## Appendix. Limits and scaling of the Coulomb and hybrid integrals of H₂

### Dimensional analysis

Lengths are in bohr and energies in hartree. Two nuclei a distance $R$ apart carry normalised 1s orbitals $a=(\zeta^3/\pi)^{1/2}e^{-\zeta r_a}$ and $b=(\zeta^3/\pi)^{1/2}e^{-\zeta r_b}$ with a common exponent $\zeta>0$. In charge-density notation,

$$(pq|st)=\iint \frac{p(1)q(1)\,s(2)t(2)}{r_{12}}\,d^3r_1\,d^3r_2 .$$

The one-centre, Coulomb and hybrid integrals are $U=(aa|aa)$, $J=(aa|bb)$ and $L=(aa|ab)$, and the overlap is $S=\int ab\,d^3r$. Measuring lengths in units of $1/\zeta$ extracts one factor $\zeta$ from each repulsion integral and leaves the single parameter $w=\zeta R$:

$$J=\zeta\,j(w),\qquad L=\zeta\,\ell(w).$$

For $X=J$ or $L$ it follows that

$$\frac{\partial\ln X}{\partial\ln\zeta}-\frac{\partial\ln X}{\partial\ln R}=1. \tag{1}$$

### Closed forms

Put $x=\zeta r_a$ and $y=\zeta r_b$. By Gauss's law the density $a^2$ produces the potential $\zeta v(x)$, where

$$v(x)=\frac4x\int_0^x t^2e^{-2t}dt+4\int_x^\infty te^{-2t}dt=\frac{1-(1+x)e^{-2x}}{x}.$$

Averaging over $a^2$ gives $U=5\zeta/8$. For two centres the scaled volume element is $(2\pi/w)\,xy\,dx\,dy$, with $|x-w|\le y\le x+w$. Hence

$$j=\frac2w\int_0^\infty xv\,g_2\,dx,\qquad \ell=\frac2w\int_0^\infty xv\,e^{-x}g_1\,dx,$$

$$g_k=\int_{|x-w|}^{x+w}ye^{-ky}dy=\left[-\frac{(1+ky)e^{-ky}}{k^2}\right]_{|x-w|}^{x+w}.$$

Splitting the range at $x=w$ leaves polynomials times exponentials, which integrate to

$$j=\frac1w-e^{-2w}\left(\frac1w+\frac{11}{8}+\frac{3w}{4}+\frac{w^2}{6}\right), \tag{2}$$

$$\ell=e^{-w}\left(w+\frac18+\frac{5}{16w}\right)-e^{-3w}\left(\frac18+\frac{5}{16w}\right). \tag{3}$$

Replacing $v$ by 1 in the integral for $\ell$ gives $S=e^{-w}(1+w+w^2/3)$.

### Small $w$: close nuclei or diffuse orbitals

When the exponentials in (2) and (3) are expanded, the poles cancel, as do the linear and cubic terms:

$$j=\frac58-\frac{w^2}{12}+\frac{w^4}{60}+O(w^6),\qquad \ell=\frac58-\frac{7w^2}{48}+\frac{3w^4}{64}+O(w^5).$$

As $R\to0$ at fixed $\zeta$, both integrals tend to $U$, with leading deficits

$$U-J\simeq\frac{\zeta^3R^2}{12},\qquad U-L\simeq\frac{7\zeta^3R^2}{48}.$$

As $\zeta\to0$ at fixed $R$, the same expressions show that both vanish as $5\zeta/8$.

The hybrid deficit is $7/4$ times the Coulomb deficit at this order. It has two sources: the charge in the distribution $ab$ falls as $S\simeq1-w^2/6$, and the mean potential acting on that charge falls as $L/S\simeq\zeta(5/8-w^2/24)$.

### Large $w$: distant nuclei or compact orbitals

Equation (2) can be written $J=(1-\delta)/R$, where the fractional reduction of the point-charge repulsion is

$$\delta=e^{-2w}\left(1+\frac{11w}{8}+\frac{3w^2}{4}+\frac{w^3}{6}\right)=\frac{w^3e^{-2w}}{6}\left[1+\frac{9}{2w}+O(w^{-2})\right].$$

Thus $J$ approaches $1/R$ from below, with an exponentially decaying correction. Equation (3) gives

$$L=\zeta^2R\,e^{-w}\left[1+\frac1{8w}+\frac5{16w^2}+O\!\left(\frac{e^{-2w}}{w}\right)\right].$$

As $R\to\infty$ at fixed $\zeta$, $J$ decays algebraically and $L$ exponentially. As $\zeta\to\infty$ at fixed $R$, $U$ diverges, $J\to1/R$ and $L\to0$.

Division by the overlap removes the exponential:

$$\frac LS=\frac3R\left[1-\frac{23}{8w}+O(w^{-2})\right].$$

The factor 3 follows from the shape of $ab$. In the coordinates $\lambda=(r_a+r_b)/R$ and $\mu=(r_a-r_b)/R$, its weight is proportional to $e^{-w\lambda}(\lambda^2-\mu^2)\,d\lambda\,d\mu$. For large $w$ this concentrates on the internuclear segment $\lambda=1$, $-1\le\mu\le1$, with weight $1-\mu^2$. There $r_a=R(1+\mu)/2$, and the weighted mean of $1/r_a$ is $3/R$.

### Crossovers

The two limiting forms of $J$, namely $5\zeta/8$ and $1/R$, intersect at $w=8/5$. The approach to the point-charge regime is monotonic, since

$$\left(\frac{\partial J}{\partial\zeta}\right)_R=-\frac{d\delta}{dw}=e^{-2w}\left(\frac58+\frac{5w}{4}+w^2+\frac{w^3}{3}\right)>0.$$

The reduction $\delta$ reaches 0.1 at $w$ = 2.32 and 0.01 at $w$ = 3.99.

For the hybrid integral,

$$\left(\frac{\partial L}{\partial\zeta}\right)_R=e^{-w}f(w),\qquad f=-w^2+\frac{15w}{8}-\frac3{16}+e^{-2w}\left(\frac{3w}{8}+\frac{13}{16}\right).$$

Here $f(0)=5/8$, $f\to-\infty$ at large $w$, and $f''=-2+e^{-2w}(7/4+3w/2)\le-1/4$ for $w\ge0$. The concave function $f$ therefore has one positive zero, $w_*$ = 1.79, at which $L$ is maximal for fixed $R$. Contracting the orbitals raises $L$ below $w_*$ and lowers it above.

The two derivatives with respect to $\zeta$ set the shapes of $RJ=w\,j(w)$ and $RL=w\,\ell(w)$, plotted from (2) and (3) against $w$, so that at fixed $R$ the orbitals contract from left to right. Both curves start along $RU=5w/8$, and $RJ$ rises monotonically towards the point-charge value 1, staying below the two limiting forms that meet at $w=8/5$. The hybrid curve instead peaks at $w_*$ = 1.79 and then decays exponentially.

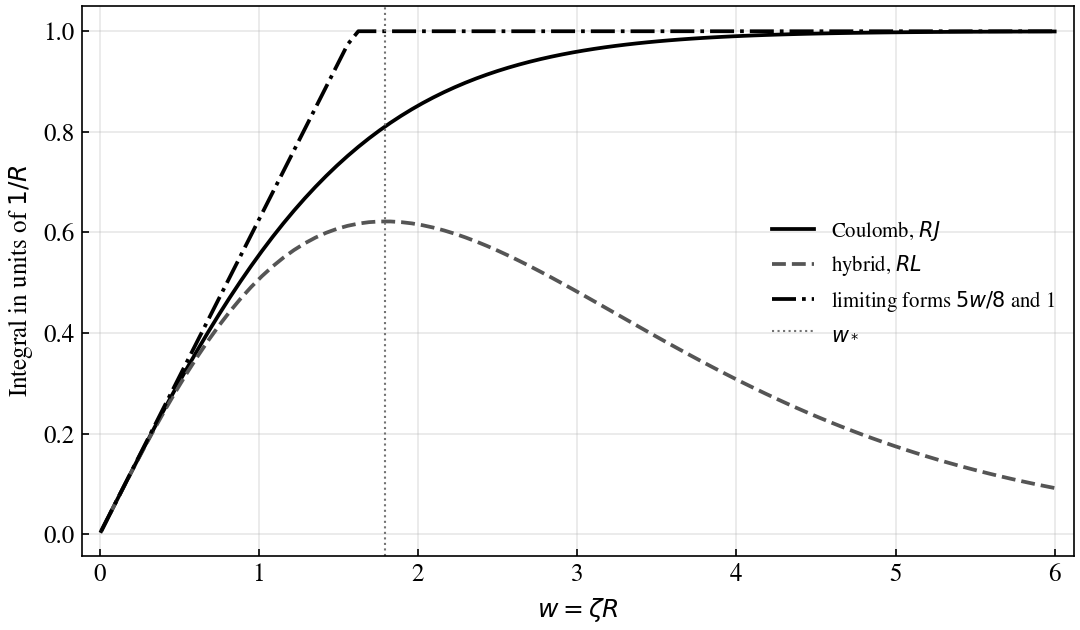

### Values for H₂

Take $\zeta$ = 1.2 bohr⁻¹ and $R$ = 1.4 bohr, so that $w$ = 1.68 and $S$ = 0.675. Then $U$ = 0.7500 hartree, and $J$ and $L$ take the following values in hartree. Errors are relative to the closed forms.

| Form | $J$ | Error (%) | $L$ | Error (%) |
|---|---|---|---|---|
| Closed forms (2), (3) | 0.5600 | – | 0.4429 | – |
| Series through $w^2$ | 0.4678 | -16.5 | 0.2561 | -42.2 |
| Series through $w^4$ | 0.6271 | 12.0 | 0.7042 | 59.0 |
| Leading large-$w$ term | 0.7143 | 27.5 | 0.3757 | -15.2 |

This bond lies between the two crossovers, $8/5<w<w_*$, and each tabulated truncation errs by more than a tenth. At the same exponent, $\delta$ falls to 0.01 at $R$ = 3.32 bohr.

The local scaling exponents $\partial\ln X/\partial\ln\zeta$ are 0.531 for $J$ and 0.096 for $L$. By (1), the corresponding exponents in $R$ are -0.469 and -0.904. In relative terms, the hybrid integral at this geometry responds less than the Coulomb integral to orbital contraction and more to bond stretching.